Dear colleague,

A triplet biradical that has to pass through its singlet state in order to recombine lives longer when the singlet reaction is made faster, provided that the reaction is fast compared with both the singlet–triplet mixing and the singlet–triplet gap. In this quantum Zeno limit the Haberkorn and Jones–Hore equations give decay rates that differ by a factor of two, and your field sweep can reach the limit by closing the gap at the J resonance.

THE MODEL AND THE RESULT

Take a linked biradical with electron spins S₁ and S₂, a fixed exchange coupling J ≥ 0, and one nuclear spin I = 1/2 coupled to electron 1 by an isotropic hyperfine constant a > 0. Spin operators are dimensionless, and all energies are divided by ħ, so that they are angular frequencies. Both electrons have the same g factor. The nuclear Zeeman term and spin relaxation are left out, and the field B, along z, is constant during the life of a pair. The Hamiltonian is

H = ω₀(S₁z + S₂z) − J(1/2 + 2 S₁·S₂) + a S₁·I,   (1)

where ω₀ = κB, κ = gμB/ħ and μB is the Bohr magneton.

The electronic states are S = (αβ − βα)/√2, T₀ = (αβ + βα)/√2, T₊ = αα and T₋ = ββ. With the convention of (1), exchange puts the singlet at +J and the triplets at −J. The Hamiltonian conserves the z component of the total spin, nucleus included. I work in the block where this component is +1/2 and mark the nuclear spin by an arrow. Its states S↑, T₀↑ and T₊↓ have the diagonal energies J, −J and ω₀ − J − a/4. The term a S₁z Iz couples S↑ to T₀↑ with the element a/4. The flip-flop part of the hyperfine term couples T₊↓ to S↑ with −a/√8 and to T₀↑ with +a/√8.

Both derivations rest on a two-state premise: I keep the singlet and one triplet state, called T, and drop the couplings to the third state. With the zero of energy at T, and the phase of T chosen to make the coupling Q positive,

H = Δ|S⟩⟨S| + Q(|S⟩⟨T| + |T⟩⟨S|).   (2)

The two choices of T are

T₀↑:   Q = a/4,   Δ = 2J;
T₊↓:   Q = a/√8,   Δ = 2J + a/4 − ω₀.

The gap of T₀ does not depend on the field. The gap of T₊ passes through zero at Bres = (2J + a/4)/κ, and this crossing is the J resonance.

Let PS and PT be the singlet and triplet projectors, and kS and kT the rate constants of reaction from the two states. Let ρ be the density matrix of the unreacted pairs, so that its trace is the survival probability. With braces for the anticommutator, the Haberkorn equation is

dρ/dt = −i[H,ρ] − (kS/2){PS,ρ} − (kT/2){PT,ρ},   (3)

and the Jones–Hore equation is

dρ/dt = −i[H,ρ] − (kS + kT)ρ + kS PT ρ PT + kT PS ρ PS.   (4)

The result has two parts. First, (3) damps the S–T coherence at the rate (kS + kT)/2, and (4) damps it at kS + kT. Second, put kT = 0 and write k for kS. If Q ≪ k, a pair born in T decays exponentially, to leading order in Q/k, at the rate

WH = kQ²/[(k/2)² + Δ²]   (Haberkorn),   (5)

WJH = 2kQ²/(k² + Δ²)   (Jones–Hore).   (6)

For a T₀ pair, (5) reads kQ²/[(k/2)² + (2J)²]. At Δ = 0, which means J = 0 for T₀ and B = Bres for T₊, the two rates are 4Q²/k and 2Q²/k.

FIRST DERIVATION: THE DENSITY MATRIX AND ITS LAPLACE TRANSFORM

Write x = ⟨S|ρ|S⟩, y = ⟨T|ρ|T⟩ and z = ⟨S|ρ|T⟩ = u + iv, with u and v real. The anticommutator {PS,ρ} has the SS element 2x, the TT element 0 and the ST element z. Likewise {PT,ρ} has the elements 0, 2y and z. The reaction terms of (3) therefore remove x at the rate kS, y at the rate kT, and z at the mean of the two.

In (4), the term −(kS + kT)ρ acts on every element. The last two terms give back kS y to the triplet population and kT x to the singlet population, and nothing to the coherence. The populations thus react as they do in (3), while the coherence is damped at the full sum. Adding the commutator with (2), we have for both equations

dx/dt = −2Qv − kS x,
dy/dt = +2Qv − kT y,
dz/dt = −(γ + iΔ)z − iQ(y − x),   (7)

with γ = (kS + kT)/2 for Haberkorn and γ = kS + kT for Jones–Hore. This proves the first part of the result.

Now put kT = 0 and start from y = 1, x = z = 0. Let X, Y, U and V be the Laplace transforms of x, y, u and v; for instance, Y(s) = ∫ exp(−st) y(t) dt over t from 0 to ∞. The real and imaginary parts of the coherence equation become

(s + γ)U = ΔV,
(s + γ)V = −ΔU − Q(Y − X).

Eliminating U gives

2QV = −w(s)(Y − X),   where w(s) = 2Q²(s + γ)/[(s + γ)² + Δ²].

The two population equations then read

(s + k)X = w(Y − X),
sY − 1 = −w(Y − X).

Solve the first for X and insert it into the second:

X = wY/(s + k + w),
Y = 1/[s + Γ(s)],   where Γ(s) = w(s + k)/(s + k + w).   (8)

No expansion has been made so far. The time dependence is set by the poles of (8), which are eigenvalues of the four real linear equations (7). At Q = 0 these eigenvalues are 0, −k and −γ ± iΔ. Since γ ≥ k/2, a coupling Q ≪ k leaves the last three with negative real parts of order k, and they describe transients that last for a time of order 1/k. The decay of the triplet belongs to the pole that starts at zero.

To locate it, define

W = w(0) = 2Q²γ/(γ² + Δ²).   (9)

For any Δ we have W ≤ 2Q²/γ, and hence W/k ≤ 4Q²/k². For real s > −γ, differentiation of w gives |dw/ds| ≤ w/(s + γ). Over an interval of length of order W around s = 0, the function w therefore changes by a fraction of order Q²/k² at most. The factor (s + k)/(s + k + w) differs from 1 by a fraction of the same order. On this interval Γ equals W up to a relative correction of order Q²/k², and dΓ/ds is itself of order Q²/k² at most.

The zero of s + Γ(s) thus lies at s = −W, and its residue 1/(1 + dΓ/ds) is 1, both to that relative accuracy. After the transients,

y(t) ≈ exp(−Wt),   x(t) ≈ (W/k) y(t).

The singlet holds a fraction W/k ≪ 1 of the survivors, so the survival probability x + y decays at W as well. Putting γ = k/2 in (9) gives (5), and putting γ = k gives (6). This proves the second part.

Equation (8) also gives you the mean lifetime τ, the time integral of x + y, without any condition on Q/k. At s = 0 it yields Y = 1/W + 1/k and X = 1/k, so that

τ = 1/W + 2/k.   (10)

Written out for the two equations, this is

τH = k/(4Q²) + (2 + Δ²/Q²)/k,
τJH = k/(2Q²) + [2 + Δ²/(2Q²)]/k.

Each lifetime has one term that rises with k and one that falls. The minimum lies at k = √(4Δ² + 8Q²) for Haberkorn and at k = √(Δ² + 4Q²) for Jones–Hore. Beyond it a faster reaction lengthens the life of the pair, and for k ≫ Q, |Δ| the lifetime grows in proportion to k. This is the quantum Zeno limit. Its cause can be read from (7): the triplet loses population through the coherence, and the reaction holds the coherence down to a magnitude of about Qy/γ.

SECOND DERIVATION: STATE VECTORS AND WAITING TIMES

This route starts from two models of the reaction and follows individual pairs. It uses neither (3) nor (4) to obtain the rates.

(a) Decay into a continuum

Let the singlet be coupled to a continuum of product states, labelled by their energy ε and normalised to a delta function in ε. Choose a real coupling λ(ε) with

λ(ε)² = (kS/2π) Λ²/(ε² + Λ²),

where Λ is the half width of the band and kS is, for now, a measure of the coupling strength. Call the amplitudes of the singlet, the triplet and the products cS, cT and b(ε). The Schrödinger equation gives

i dcS/dt = Δ cS + Q cT + ∫ λ(ε) b(ε) dε,
i db/dt = ε b + λ cS,

with the integral over all real ε. No product is present at t = 0, so

b(ε,t) = −iλ ∫₀ᵗ exp[−iε(t − t′)] cS(t′) dt′.

For t > 0, the pole at ε = −iΛ gives ∫ λ² exp(−iεt) dε = (kS/2)Λ exp(−Λt). The continuum term in the singlet equation is therefore

−i(kS/2) ∫₀ᵗ Λ exp[−Λ(t − t′)] cS(t′) dt′.

The kernel Λ exp(−Λt) has unit area and a duration 1/Λ. In the wide-band limit Λ → ∞ the term becomes −i(kS/2)cS. Give the triplet a separate continuum of strength kT, and the same steps lead to

i dcS/dt = (Δ − ikS/2) cS + Q cT,
i dcT/dt = Q cS − i(kT/2) cT.   (11)

At Q = 0 the amplitudes shrink at the rates kS/2 and kT/2. The populations |cS|² and |cT|² then decay at kS and kT, which identifies these parameters as the reaction rate constants. The coherence is the product cS cT*, so it decays at (kS + kT)/2. Differentiating the four products of one amplitude and one conjugate amplitude with (11) reproduces (3), so this is a model of Haberkorn recombination.

Put kT = 0 and D = Δ − ik/2. Solutions of (11) proportional to exp(−iEt) require

E(E − D) = Q².

The two roots are

E₁ = (D/2)[1 − √(1 + 4Q²/D²)] = −Q²/D + Q⁴/D³ − …,
E₂ = D − E₁.   (12)

The series converges for 2Q < |D|, and k > 4Q ensures this at every Δ. For distinct roots, the solution with cT = 1 and cS = 0 at t = 0 is

cT(t) = [E₂ exp(−iE₁t) − E₁ exp(−iE₂t)]/(E₂ − E₁),
cS(t) = Q[exp(−iE₂t) − exp(−iE₁t)]/(E₂ − E₁).   (13)

For Q ≪ k the root E₂ is close to D, so its terms die out at a rate close to k/2. The remaining term of cT has the coefficient E₂/(E₂ − E₁), which differs from 1 by an amount of order Q²/|D|². The remaining singlet population is of that same order. The survival probability therefore follows |exp(−iE₁t)|² and decays at the rate −2 Im E₁. Since Im(1/D) = (k/2)/|D|², the leading term of (12) gives

−2 Im E₁ ≈ 2Q² Im(1/D) = kQ²/[(k/2)² + Δ²],

which is (5). At Δ = 0 and k > 4Q the root is purely imaginary, and

−2 Im E₁ = k/2 − √(k²/4 − 4Q²) = 4Q²/k + 16Q⁴/k³ + … .

The Zeno rate 4Q²/k thus has a first relative correction of 4Q²/k².

(b) Interruption at random times

Now let the pair evolve under (2) alone, except at instantaneous events that form a Poisson process of rate kS. Each event is a projective measurement of singlet against triplet. A pair found in S is removed, and a pair found in T continues from T. A second, independent process of rate kT does the same with the roles exchanged.

An event of either kind destroys a superposition of S and T completely. At Q = 0 the mean coherence is therefore proportional to the probability that no event has occurred, exp[−(kS + kT)t]. Averaged over a short time dt, the events replace ρ by

[1 − (kS + kT)dt]ρ + kS dt PT ρ PT + kT dt PS ρ PS,

so this is a model of the Jones–Hore equation.

Put kT = 0 again. Between events the amplitudes are given by (13) with D = Δ. The two roots are then real and differ by Ω = √(Δ² + 4Q²). A pair that starts in T is found in S after a time t with the probability

|cS(t)|² = (4Q²/Ω²) sin²(Ωt/2) = (2Q²/Ω²)(1 − cos Ωt).

The waiting time to the next event has the density k exp(−kt), and the mean of cos Ωt over this density is k²/(k² + Ω²). The probability that the next event removes the pair is thus

p = (2Q²/Ω²)[1 − k²/(k² + Ω²)] = 2Q²/(k² + Δ² + 4Q²).   (14)

Every survivor starts afresh from T, so a pair outlives N events with the probability (1 − p)^N. For Q ≪ k we have p ≪ 1, and the decay takes many events. The time needed for N events has the mean N/k and the relative spread 1/√N. To leading order we may therefore replace N by kt, and the survival probability becomes exp(−kpt). Dropping 4Q² beside k² in (14) gives

kp ≈ 2kQ²/(k² + Δ²),

which is (6).

The mean lifetime follows without that last approximation. A pair waits 1/k on average for its first event, and with the probability 1 − p it then begins the same history again. Hence τ = 1/k + (1 − p)τ, or

τ = 1/(kp) = (k² + Δ² + 4Q²)/(2kQ²).

This equals the τJH of the first derivation for every Q.

WHAT EACH ROUTE ASSUMES

Both routes assume the two-state Hamiltonian (2) with constant Q and Δ. For the rates (5) and (6) both assume a pair born in T, kT = 0, Q ≪ k and times long compared with 1/k. Neither restricts the ratio Δ/k. The mean lifetimes need no condition on Q/k.

The first route takes the master equation as its premise, with constant rate coefficients, and assumes no mechanism. The reaction enters through the two numbers k and γ, so (9) and (10) hold for any γ ≥ k/2. If you add a pure dephasing term −γφ z to the Haberkorn coherence equation, they apply with γ = k/2 + γφ. The choice γφ = k/2 then gives the same equations (7) as Jones–Hore.

That route does not fix γ, but positivity of ρ bounds it. At Q = 0, equations (7) make |z|²/(xy) vary as exp[(kS + kT − 2γ)t]. This ratio starts at 1 for a pure superposition and cannot exceed 1 for a positive ρ. Hence γ ≥ (kS + kT)/2, and Haberkorn damping is the least that is compatible with the given population losses.

The second route assumes a mechanism and obtains γ from it. Part (a) needs product continua that are initially empty, separate for S and T, and wide compared with the reaction rates, Q and |Δ|. It includes no other environment, so the unreacted part of a pure state remains a single state vector. Part (b) needs instantaneous events, Poisson timing that is independent of the spin state, and complete projection at each event. It also uses the two-state premise to return every survivor to the same state. The factor of two at Δ = 0 comes from this difference between the mechanisms: in (a) the coherence decays with the singlet amplitude, at k/2, and in (b) it decays with the probability of no event, at k.

WHAT FOLLOWS FOR YOUR SWEEP

For T₊↓ the gap is Δ = −κ(B − Bres). By (9), the decay rate plotted against Δ is a Lorentzian with the height 2Q²/γ, the half width at half height γ and the area 2πQ². At equal k the Haberkorn line is twice as high and half as wide as the Jones–Hore line, and their areas are equal. Equating (5) and (6) shows that the lines cross at |Δ| = k/√2. For |Δ| ≫ k the Jones–Hore rate tends to twice the Haberkorn rate. The resonance belongs to the nuclear state ↓, since T₊↑ is alone in its block and does not react in this model when kT = 0.

For a model biradical I assume g = 2, J/2π = 700 MHz, a/2π = 20 MHz and k = 1.0 × 10⁹ s⁻¹. The resonance then lies at 50.2 mT, and T₊↓ has Q/k = 0.0444. Equations (5) and (6) give these rates for the model:

|B − Bres| in mT;   WH in s⁻¹;   WJH in s⁻¹
0;   7.90 × 10⁶;   3.95 × 10⁶
2;   5.28 × 10⁶;   3.51 × 10⁶
5;   1.93 × 10⁶;   2.23 × 10⁶
10;   5.90 × 10⁵;   9.64 × 10⁵

The half widths in field, γ/κ, are 2.84 mT for Haberkorn and 5.69 mT for Jones–Hore, and the lines cross 4.02 mT from the centre. At resonance the mean lifetimes (10) are 129 ns and 255 ns. The T₀ pair stays at the gap 2J throughout the sweep and decays at 1.27 × 10⁴ s⁻¹ by (5), or at 2.52 × 10⁴ s⁻¹ by (6).

The decay rate of the T₊↓ pair, from (5) and (6), is plotted against B − Bres for g = 2, a/2π = 20 MHz and k = 1.0 × 10⁹ s⁻¹. At the centre you see the Zeno limit, where the stronger damping of the coherence makes the Jones–Hore rate half the Haberkorn rate. Beyond the marked crossings at |Δ| = k/√2 the order is reversed, and the Jones–Hore pair decays faster.

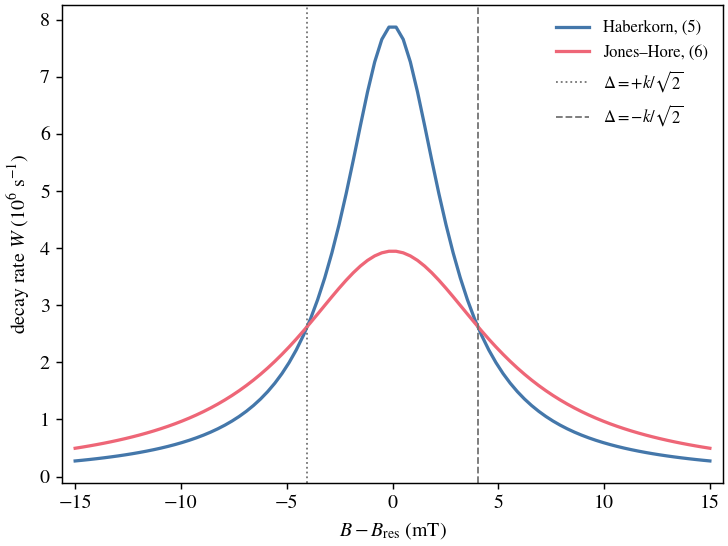

To test the two-state premise and the expansion together, I have also computed the corresponding decay eigenvalues of (3) and (4) on the full three-state block at Bres. For T₊↓ the rates are 7.90 × 10⁶ s⁻¹ and 3.92 × 10⁶ s⁻¹, and for T₀↑ they are 1.29 × 10⁴ s⁻¹ and 2.55 × 10⁴ s⁻¹. All four agree with (5) and (6) to within 3 percent.

The Lorentzian (9) determines Q and γ, but it does not determine k: equation (5) with a given k is the same function of Δ as (6) with k/2. To tell the equations apart you therefore need k separately, for instance from pairs prepared in the singlet: by (7), their singlet population falls as exp(−kt) in both equations as Q → 0. The ratio γ/k is then 1/2 for Haberkorn and 1 for Jones–Hore. Because added dephasing raises γ, within this model a ratio below 1 excludes the Jones–Hore equation, whereas a ratio of 1 fits both that equation and Haberkorn recombination with γφ = k/2.